# The Mott transition of the bond-charge Hubbard model at X = t

## 1. Premises and conventions

I consider electrons at zero temperature on a lattice of $L$ sites, with one real orbital $\phi_i$ per site. The orbitals are orthonormal. The operator $c^\dagger_{i\sigma}$ creates an electron of spin $\sigma$ on site $i$, $\bar\sigma$ is the opposite spin, and $n_{i\sigma}=c^\dagger_{i\sigma}c_{i\sigma}$. The electron number is $N$, and half filling means $N=L$. The one-body Hamiltonian has the matrix element $-t$, with $t>0$, between nearest neighbours, and all its other elements are zero.

A spin-independent, symmetric pair potential $v$ adds

$$H_{\rm int}=\frac12\sum_{ijkl}\sum_{\sigma\sigma'}V_{ijkl}\,c^\dagger_{i\sigma}c^\dagger_{j\sigma'}c_{l\sigma'}c_{k\sigma},$$

$$V_{ijkl}=\iint\phi_i(\mathbf r)\phi_k(\mathbf r)\,v(\mathbf r-\mathbf r')\,\phi_j(\mathbf r')\phi_l(\mathbf r')\,d\mathbf r\,d\mathbf r'.$$

I define the model by keeping two kinds of element and setting the rest to zero. The first is $U=V_{iiii}$, which I take to be non-negative. The second is the bond-charge element $X$, with three indices on one site and the fourth on a nearest neighbour. I take $X$ to be the same for every bond and for both ends of a bond.

For real orbitals the four positions of the odd index give the same element. With three indices on $i$ and one on $j$, two operators of the same kind act on site $i$, so the Pauli principle requires $\sigma'=\bar\sigma$. The two terms that create an electron on $j$ are then

$$\frac X2\sum_\sigma\left(c^\dagger_{j\sigma}c^\dagger_{i\bar\sigma}+c^\dagger_{i\sigma}c^\dagger_{j\bar\sigma}\right)c_{i\bar\sigma}c_{i\sigma}=X\sum_\sigma n_{i\bar\sigma}\,c^\dagger_{j\sigma}c_{i\sigma},$$

where I have anticommuted both pairs of operators in the second term and renamed its spin index. The other two terms are the Hermitian conjugates. Adding the terms with $i$ and $j$ interchanged, I obtain

$$H=T+UN_2,\qquad T=\sum_{\langle ij\rangle}T_{ij},\qquad N_2=\sum_i n_{i\uparrow}n_{i\downarrow},$$

$$T_{ij}=-\sum_\sigma\left[t-X(n_{i\bar\sigma}+n_{j\bar\sigma})\right]\left(c^\dagger_{i\sigma}c_{j\sigma}+c^\dagger_{j\sigma}c_{i\sigma}\right).\tag{1}$$

Each bond $\langle ij\rangle$ is counted once. I use two kinds of lattice. One is the open chain of $L$ sites. The other is the periodic hypercubic lattice in $D$ dimensions, with even side $\ell\ge4$, $L=\ell^D$ sites and coordination number $z=2D$.

With $E_0(N)$ the lowest energy at electron number $N$, I define the charge gap at half filling as

$$\Delta=E_0(L+1)+E_0(L-1)-2E_0(L).\tag{2}$$

I call the system insulating if $\Delta$ tends to a positive limit as $L\to\infty$, and gapless if it tends to zero. An insulator with one electron per site, in a model whose one-body band is half filled, is what I mean by a Mott insulator.

## 2. Conservation of double occupancy

The amplitude of a hop in (1) depends on how many electrons of the opposite spin sit on the bond. It is $-t$ for none, $-(t-X)$ for one and $-(t-2X)$ for two. A hop of spin $\sigma$ from $j$ to $i$ creates a doubly occupied site if $i$ holds the opposite spin, and destroys one if $j$ does. In operator form,

$$[N_2,c^\dagger_{i\sigma}c_{j\sigma}]=(n_{i\bar\sigma}-n_{j\bar\sigma})\,c^\dagger_{i\sigma}c_{j\sigma}.$$

Occupation numbers obey $n^2=n$, so $(n_{i\bar\sigma}-n_{j\bar\sigma})(n_{i\bar\sigma}+n_{j\bar\sigma})=n_{i\bar\sigma}-n_{j\bar\sigma}$. The square bracket in (1) therefore reduces to $t-X$ inside the commutator:

$$[N_2,T_{ij}]=-(t-X)\sum_\sigma(n_{i\bar\sigma}-n_{j\bar\sigma})\left(c^\dagger_{i\sigma}c_{j\sigma}-c^\dagger_{j\sigma}c_{i\sigma}\right).\tag{3}$$

At $X=t$ this vanishes on every bond, and the number of doubly occupied sites is conserved. From here on I set $X=t$.

Let $N_0$ and $N_1$ count the empty and the singly occupied sites. Since $L=N_0+N_1+N_2$ and $N=N_1+2N_2$, these two numbers are conserved as well. I call a site *charged* if it is empty or doubly occupied, and *single* otherwise. The number of charged sites is $M=N_0+N_2$. From $N-L=N_2-N_0$ I get $N_2=(M+N-L)/2$, and so

$$H=T+\frac U2M+\frac U2(N-L).\tag{4}$$

Because $N_0$ and $N_2$ are non-negative integers, $M$ has the parity of $N-L$ and lies in the range $|N-L|\le M\le L$. The last term of (4) is linear in $N$ and cancels in the gap (2). What remains is a competition between the cost $U/2$ of each charged site and the kinetic energy that it makes available.

## 3. What one bond does

I need the signs of the surviving hops. Let $b^\dagger_i=c^\dagger_{i\uparrow}c^\dagger_{i\downarrow}$, and write $|a,a'\rangle$ for the state with $a$ on site $i$ and $a'$ on site $j$, where $a,a'\in\{0,\uparrow,\downarrow,2\}$. The creation operators of site $i$ stand to the left, and the state $2$ is created by $b^\dagger$.

An electron next to an empty site sees no opposite spin, so $T_{ij}|\sigma,0\rangle=-t|0,\sigma\rangle$. An electron next to a doubly occupied site lets the opposite spin hop in, with amplitude $-(t-2X)=+t$. For an up spin on $i$,

$$T_{ij}|{\uparrow},2\rangle=t\,c^\dagger_{i\downarrow}c_{j\downarrow}\,c^\dagger_{i\uparrow}c^\dagger_{j\uparrow}c^\dagger_{j\downarrow}|{\rm vac}\rangle=t\,c^\dagger_{i\downarrow}c^\dagger_{i\uparrow}c^\dagger_{j\uparrow}|{\rm vac}\rangle=-t|2,{\uparrow}\rangle.$$

For a down spin, $c_{j\uparrow}$ passes one creation operator and supplies the minus sign directly:

$$T_{ij}|{\downarrow},2\rangle=t\,c^\dagger_{i\uparrow}c_{j\uparrow}\,c^\dagger_{i\downarrow}c^\dagger_{j\uparrow}c^\dagger_{j\downarrow}|{\rm vac}\rangle=-t|2,{\downarrow}\rangle.$$

The fermionic reordering has cancelled the reversed sign of the amplitude. With the reverse hops fixed by Hermiticity, I have

$$T_{ij}|\sigma,\lambda\rangle=-t|\lambda,\sigma\rangle,\qquad T_{ij}|\lambda,\sigma\rangle=-t|\sigma,\lambda\rangle,\qquad\lambda\in\{0,2\}.\tag{5}$$

This covers eight of the sixteen states of a bond, and $T_{ij}$ annihilates the other eight. In $|0,0\rangle$ there is no electron to move. In $|2,2\rangle$, $|{\uparrow},{\uparrow}\rangle$ and $|{\downarrow},{\downarrow}\rangle$ every hop is blocked by the Pauli principle. In $|{\uparrow},{\downarrow}\rangle$, $|{\downarrow},{\uparrow}\rangle$, $|2,0\rangle$ and $|0,2\rangle$ every hop has the amplitude $-(t-X)=0$.

So a bond exchanges a single site with a charged site, with an amplitude that depends neither on the spin $\sigma$ nor on the label $\lambda$. The rule carries over to many sites, because $T_{ij}$ is even in the fermion operators and commutes with the creation operators of all other sites. In a product of creation operators it changes the site index of one unpaired electron and leaves that operator in its place. Any $b^\dagger$ involved can be moved through the product without a sign.

## 4. The pairing symmetry

Since (5) does not distinguish the two labels, I can change a label without changing the kinetic energy. I define

$$\eta^\dagger=\sum_i b^\dagger_i,$$

with the same phase on every site. The operator $b^\dagger_i$ turns an empty site into a doubly occupied one and annihilates the other three local states.

On a bond with one single and one charged site, $b^\dagger_i+b^\dagger_j$ acts on the label, while $T_{ij}$ exchanges the positions, so the order of the two operations is immaterial. The remaining eight states are mapped among themselves by $b^\dagger_i+b^\dagger_j$ and are annihilated by $T_{ij}$, so both orders give zero. Pair operators of other sites commute with $T_{ij}$. Hence $[T,\eta^\dagger]=0$. As $\eta^\dagger$ raises $N_2$ by one,

$$[H,\eta^\dagger]=U\eta^\dagger.\tag{6}$$

I also need to know when repeated application of $\eta^\dagger$ gives a nonzero state. The local commutator $[b_i,b_i^\dagger]=1-n_{i\uparrow}-n_{i\downarrow}$ sums to $[\eta,\eta^\dagger]=L-N$. Let $|\psi\rangle$ be an eigenstate of $T$ with eigenvalue $K$, with $M$ empty sites and no doubly occupied site, so that $\eta|\psi\rangle=0$. I set

$$|\psi_m\rangle=(\eta^\dagger)^m|\psi\rangle.$$

On $|\psi_r\rangle$ the operator $L-N$ has the value $M-2r$. Commuting $\eta$ to the right through the $m$ factors gives

$$\eta|\psi_m\rangle=\sum_{r=0}^{m-1}(M-2r)\,|\psi_{m-1}\rangle=m(M-m+1)\,|\psi_{m-1}\rangle.\tag{7}$$

It follows that $\langle\psi_m|\psi_m\rangle=m(M-m+1)\langle\psi_{m-1}|\psi_{m-1}\rangle$, which is positive for $1\le m\le M$. By (6), each of these $\eta$-paired states is an eigenstate of $H$, with

$$E=K+mU,\qquad N=L-M+2m.\tag{8}$$

For even $M$, the choice $m=M/2$ gives an eigenstate at half filling. Nothing in this section depends on the lattice.

## 5. The spectrum of the open chain

On the chain I specify a basis state by three lists: the positions $x_1<\dots<x_{N_1}$ of the single sites, their spins read from left to right, and the labels of the $M$ charged sites read from left to right. The creation operators are ordered by site.

By (5), a hop moves an unpaired electron one step onto a charged site, and that charged site moves one step the other way. The electron passes no other unpaired electron, and the charged site passes no other charged site. There is no bond joining the ends of the chain. Both the spin sequence and the label sequence are therefore conserved, and the operators stay in site order, so no further sign appears.

For fixed sequences, $T$ acts on the positions alone. It shifts one $x_r$ by one step with amplitude $-t$, provided that the target is not already among the positions. These are the matrix elements of

$$T_f=-t\sum_{x=1}^{L-1}\left(f^\dagger_xf_{x+1}+f^\dagger_{x+1}f_x\right)$$

between the states $f^\dagger_{x_1}\cdots f^\dagger_{x_{N_1}}|{\rm vac}\rangle$ of spinless fermions. The one-particle equation is $-t[u(x+1)+u(x-1)]=\varepsilon u(x)$, with $u(0)=u(L+1)=0$. Its solutions are $u(x)=\sin[\pi qx/(L+1)]$, with

$$\varepsilon_q=-2t\cos\frac{\pi q}{L+1},\qquad q=1,\dots,L.$$

The eigenvalues of $H$ are thus

$$E=\sum_{q\in Q}\varepsilon_q+UN_2,\tag{9}$$

where $Q$ is any set of $N_1=N-2N_2$ levels. For given $Q$ and $N_2$ there are $2^{N_1}$ spin sequences and $\binom M{N_2}$ label sequences, all with the same energy. The charge spectrum is that of free spinless fermions, shifted by $UN_2$.

To check completeness I sum $e^{-\beta E}$ over all these states, with $\beta$ a parameter. Each occupied level contributes $2e^{-\beta\varepsilon_q}$, and each unoccupied level comes with one label and contributes $1+e^{-\beta U}$. This gives

$$\operatorname{Tr}e^{-\beta H}=\prod_{q=1}^L\left(1+e^{-\beta U}+2e^{-\beta\varepsilon_q}\right).$$

At $\beta=0$ the product is $4^L$, the dimension of the Fock space.

## 6. The transition in the chain

At fixed $M$, the kinetic energy is lowest when the $M$ highest levels are unoccupied. The levels obey $\varepsilon_{L+1-q}=-\varepsilon_q$ and sum to zero, so this lowest value is $\sum_{q=1}^M\varepsilon_q$. With (4),

$$E_0(N)=\frac U2(N-L)+\min_MF(M),\qquad F(M)=\sum_{q=1}^Mw_q,\tag{10}$$

$$w_q=\frac U2-2t\cos\frac{\pi q}{L+1}.$$

The minimum runs over the values of $M$ allowed at that $N$, and $F(0)=0$. At $N=L$ these are the even values, and at $N=L\pm1$ they are the odd values. The gap becomes

$$\Delta=2\left[\min_{M\ \rm odd}F(M)-\min_{M\ \rm even}F(M)\right].\tag{11}$$

The numbers $w_q$ increase with $q$, so the sign of $w_1$ decides between two cases.

### The case U ≥ 4t

Every $w_q$ is positive and $F$ increases with $M$. The even minimum is at $M=0$. The ground states at half filling have one electron on each site, energy zero and degeneracy $2^L$. The odd minimum is at $M=1$, so

$$\Delta=2w_1=U-4t\cos\frac{\pi}{L+1}\ \longrightarrow\ U-4t\qquad(L\to\infty).\tag{12}$$

For $U>4t$ the chain is a Mott insulator.

### The case 0 ≤ U < 4t

For a sufficiently long chain $w_1<0$, while $w_L>0$. Let $M_*$ be the number of negative $w_q$, so that $w_{M_*}<0\le w_{M_*+1}$. The function $F$ falls up to $M_*$ and does not fall thereafter. One parity class contains $M_*$ and has the minimum $F(M_*)$. The other class has its minimum at $M_*-1$ or $M_*+1$, higher by the smaller of $|w_{M_*}|$ and $w_{M_*+1}$.

Twice the smaller of two numbers cannot exceed their sum. The slope of the cosine is at most one in magnitude, so (11) gives

$$|\Delta|\le w_{M_*+1}-w_{M_*}\le\frac{2\pi t}{L+1}\ \longrightarrow\ 0.\tag{13}$$

The chain is gapless throughout this range.

The ground state at half filling has an even number $M_0$ of charged sites, which differs from $M_*$ by at most one. I introduce the angle $\theta=\arccos(U/4t)$. The condition $w_q<0$ reads $\pi q/(L+1)<\theta$, so $M_0/L\to\theta/\pi$. Half of the charged sites are doubly occupied, and the density $d=N_2/L$ tends to

$$d=\frac{\theta}{2\pi}=\frac1{2\pi}\arccos\frac U{4t}.\tag{14}$$

The sum in (10) becomes a Riemann integral. With $U/2=2t\cos\theta$, the ground-state energy per site is

$$e_0=\int_0^{\theta/\pi}\left(\frac U2-2t\cos\pi s\right)ds=-\frac{2t}\pi\left(\sin\theta-\theta\cos\theta\right).\tag{15}$$

As $U$ approaches $4t$ from below, $\cos\theta=1-\theta^2/2+O(\theta^4)$ gives, to leading order,

$$d\simeq\frac1{2\pi}\sqrt{\frac{4t-U}{2t}}.$$

The double occupancy falls continuously to zero at $U=4t$, the same point at which the gap (12) opens.

### Pairing among the ground states

I stay with $0\le U<4t$ and take for $|\psi\rangle$ the state with $M_0$ empty sites, no doubly occupied site, the lowest $L-M_0$ fermion levels filled, and any spin sequence. By (8), the state $|\psi_m\rangle$ with $m=M_0/2$ has $N=L$ and the energy

$$\sum_{q=1}^{M_0}\varepsilon_q+\frac U2M_0=F(M_0).$$

It is therefore a ground state at half filling.

Applying $\eta^\dagger$ to (7) with $M=2m$ shows that $\eta^\dagger\eta=\sum_{ij}b^\dagger_ib_j$ has the value $m(m+1)$ in this state. The terms with $i=j$ add up to $N_2=m$. Subtracting them, I find for the normalised state

$$\frac1{L(L-1)}\sum_{i\ne j}\langle b^\dagger_ib_j\rangle=\frac{m^2}{L(L-1)}\ \longrightarrow\ d^2.\tag{16}$$

Each correlator is bounded by one in magnitude, and the pairs of sites within any fixed distance make up a vanishing fraction of all pairs. The nonzero limit in (16) thus comes from arbitrarily distant sites, which is off-diagonal long-range order of the pairs.

The ground level also contains the states with one definite label sequence. For $i\ne j$, the operator $b^\dagger_ib_j$ either annihilates such a state or interchanges a $0$ and a $2$ in its sequence, which gives an orthogonal state. In these ground states $\langle b^\dagger_ib_j\rangle=0$. The $\eta$-paired states are therefore among the ground states, degenerate with others that have no pair order.

## 7. Hypercubic lattices

For the hypercubic lattice I locate the transition by a lower bound on $H$ and a family of eigenstates that reaches it.

### A lower bound

Let $p_i$ be the projector onto the two charged states of site $i$, so that $\sum_ip_i=M$. The sum $p_i+p_j$ commutes with $T_{ij}$. Where $p_i+p_j=1$, equation (5) shows that $T_{ij}$ is $-t$ times an exchange, with eigenvalues $\pm t$. Where $p_i+p_j$ is $0$ or $2$, the operator $T_{ij}$ vanishes. In all three cases

$$T_{ij}\ge-t\,(p_i+p_j).$$

Each site belongs to $z$ bonds, so summing over bonds gives $T\ge-ztM$. Inserting this in (4), I obtain

$$H\ge\frac U2(N-L)+\left(\frac U2-zt\right)M.\tag{17}$$

### Polarised eigenstates

If all electrons have spin up, the factors $n_{i\downarrow}$ in (1) vanish and $T$ is free hopping. With unit lattice spacing its levels are

$$\varepsilon_{\mathbf k}=-2t\sum_{\alpha=1}^D\cos k_\alpha,$$

where each $k_\alpha$ is a multiple of $2\pi/\ell$. The levels sum to zero. Since $\ell$ is even, the point $(\pi,\dots,\pi)$ is allowed, and it carries the highest level, $zt$. The next level lies lower by $2t[1-\cos(2\pi/\ell)]$.

Emptying a set $S$ of $M$ levels in the full spin-up band gives an eigenstate with $M$ empty sites, no doubly occupied site and

$$K=-\sum_{\mathbf k\in S}\varepsilon_{\mathbf k}.\tag{18}$$

Any such state can serve as $|\psi\rangle$ in (8).

### The case U > 2zt

The coefficient of $M$ in (17) is positive. At $N=L$, every state with $M>0$ has positive energy, while the states with $M=0$ are annihilated by both $T$ and $N_2$. The ground states are the $2^L$ spin configurations with one electron per site, and $E_0(L)=0$.

At $N=L\pm1$ there is at least one charged site, so (17) gives

$$E_0(L-1)\ge-zt,\qquad E_0(L+1)\ge U-zt.$$

The polarised state with the highest level emptied has $N=L-1$ and, by (18), energy $-zt$. Applying $\eta^\dagger$ once gives, by (8), a state with $N=L+1$ and energy $U-zt$. Both bounds are attained, and

$$\Delta=U-2zt.\tag{19}$$

This holds for every allowed $\ell$, so the system is a Mott insulator. For $z=2$ it agrees with the limit in (12).

### The case 0 ≤ U < 2zt

For a set $S$ with an even number $M$ of levels, (8) with $m=M/2$ gives a half-filled eigenstate of energy

$$E_S=\sum_{\mathbf k\in S}\left(\frac U2-\varepsilon_{\mathbf k}\right).\tag{20}$$

With the two highest levels in $S$, this energy is $U-2zt+2t[1-\cos(2\pi/\ell)]$. The states with one electron per site have energy zero, so they cease to be ground states when

$$U<2zt-2t\left(1-\cos\frac{2\pi}\ell\right).\tag{21}$$

As $\ell\to\infty$, the right side tends to $2zt$. The sufficient condition for the insulator and the condition for its loss then meet, and the critical coupling is

$$U_c=2zt.\tag{22}$$

To see how many doubly occupied sites appear below $U_c$, I put into $S$ every level with $\varepsilon_{\mathbf k}>U/2$. If their number is odd I drop one, which changes the energy by at most $zt$. The energy per site of this paired eigenstate tends to

$$e_p=\int_{\rm BZ}\frac{d^Dk}{(2\pi)^D}\,\min\left(0,\frac U2-\varepsilon_{\mathbf k}\right),\tag{23}$$

where the integral covers the Brillouin zone. The integrand is continuous, nowhere positive, and negative near $(\pi,\dots,\pi)$, so $e_p<0$.

I choose the ground states to have definite $N_2$. At half filling $M=2N_2$, and (17) gives $E_0(L)\ge-(2zt-U)N_2$. The ground-state energy cannot exceed that of the paired eigenstate. In the limit of a large lattice the two inequalities combine to

$$d\ge\frac{|e_p|}{2zt-U}>0.\tag{24}$$

Every ground state below $U_c$ thus has a nonzero density of doubly occupied sites, while every ground state above $U_c$ has none.

### Result

For the Hamiltonian (1) with $X=t>0$ and $U\ge0$, the number of doubly occupied sites is conserved. On the periodic hypercubic lattice with even side, the half-filled system is a Mott insulator with gap $U-2zt$ for $U>2zt$, and in the infinite lattice this phase ends at $U_c=2zt$. On the open chain the spectrum is (9), the gap tends to $U-4t$ for $U>4t$, and for $U<4t$ the system is gapless, with $\eta$-paired states among its ground states.

## 8. The square lattice in numbers

For the square lattice $z=4$, so $U_c=8t$. To evaluate (23) I write $\mathbf k=(\pi,\pi)+\mathbf q$, which gives $\varepsilon=2t(\cos q_x+\cos q_y)$, and set $a=U/4t$, with $0\le a<2$. The emptied levels fill the region $\cos q_x+\cos q_y>a$. In the first quadrant this region is

$$0\le q_x<q_0=\arccos(a-1),\qquad0\le q_y<y(q_x)=\arccos(a-\cos q_x).$$

There the integrand of (23) equals $-2t(\cos q_y-\cos y)$. I integrate over $q_y$ and multiply by four for the quadrants. The density $d_p$ of doubly occupied sites in the paired eigenstate is half the fraction of emptied levels. The two results are

$$e_p=-\frac{2t}{\pi^2}\int_0^{q_0}(\sin y-y\cos y)\,dq_x,\qquad d_p=\frac1{2\pi^2}\int_0^{q_0}y\,dq_x.\tag{25}$$

A bound in closed form follows from $\cos q_\alpha\ge1-q_\alpha^2/2$, which gives $\varepsilon\ge4t-tq^2$ with $q=|\mathbf q|$. Let $\delta=8t-U$. The disc $q^2<\delta/2t$ has a radius of at most $2$ and lies inside the zone, so

$$e_p\le-\int_0^{\sqrt{\delta/2t}}\left(\frac\delta2-tq^2\right)\frac{q\,dq}{2\pi}=-\frac{\delta^2}{32\pi t}.\tag{26}$$

For the illustration I take a model square lattice with the assumed values $t=X=$ 0.25 eV, and two assumed interactions, $U_A=$ 2.5 eV and $U_B=$ 1.5 eV. The critical coupling is $U_c=8t=$ 2 eV. On a finite lattice of side $\ell=$ 20, equations (17) and (21) already confine the loss of the singly occupied ground states to the interval from 1.976 eV to 2.000 eV.

The value $U_A$ lies above $U_c$. The ground states have energy zero and no doubly occupied site. The lowest energy with one electron removed is $-4t=$ −1 eV, and with one electron added it is $U_A-4t=$ 1.50 eV. Their sum is the Mott gap, $\Delta=$ 0.500 eV.

The value $U_B$ lies below $U_c$, with $a=$ 1.50 and $\delta=$ 0.500 eV. Equation (25) gives a paired eigenstate with $d_p=$ 0.0426 and an energy per site $e_p=$ −10.4 meV. This lies below the bound (26), which is −9.95 meV, and hence below the zero energy of all states with one electron per site. By (24), every ground state of the infinite model lattice at $U_B$ has at least 0.0208 doubly occupied sites per lattice site.

How does the double occupancy disappear as $U$ rises to the transition at $X=t$? I plot against $U/U_c$ the exact density (14) for the infinite chain, where $U_c=4t$, together with the paired-state density $d_p$ of (25) and the lower bound (24) for the infinite square lattice, where $U_c=8t$. The density of the chain vanishes as a square root, while both curves for the square lattice reach zero linearly at $U_c$, and the bound on its ground-state density stays positive at every smaller $U$.

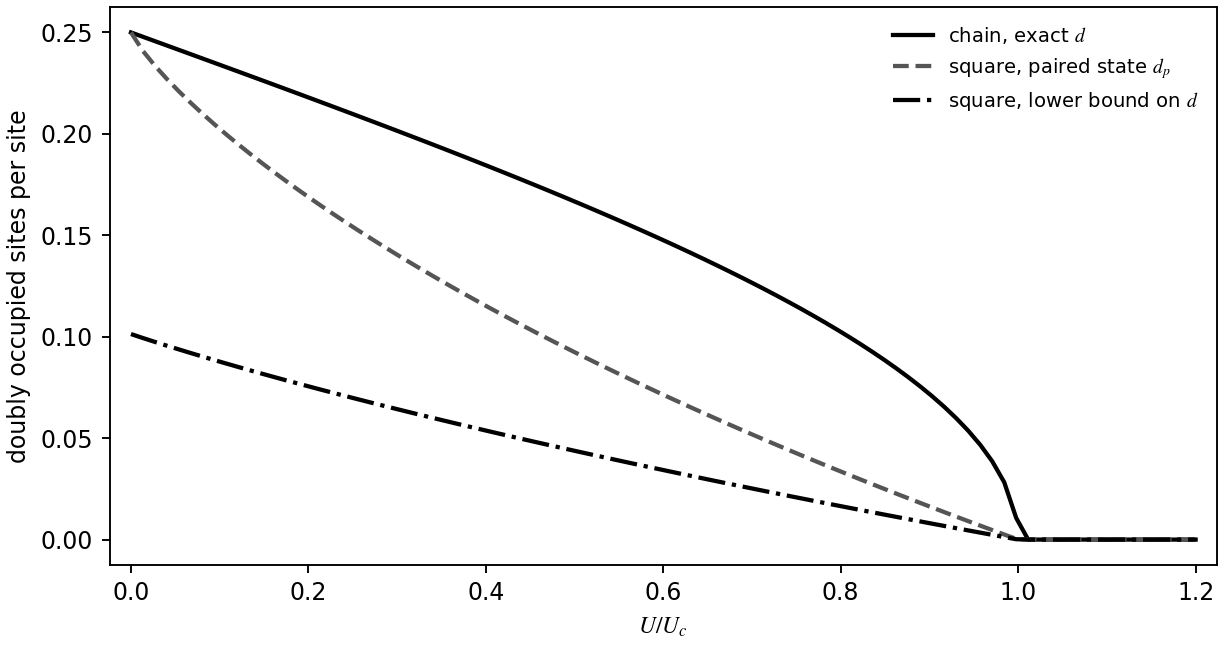

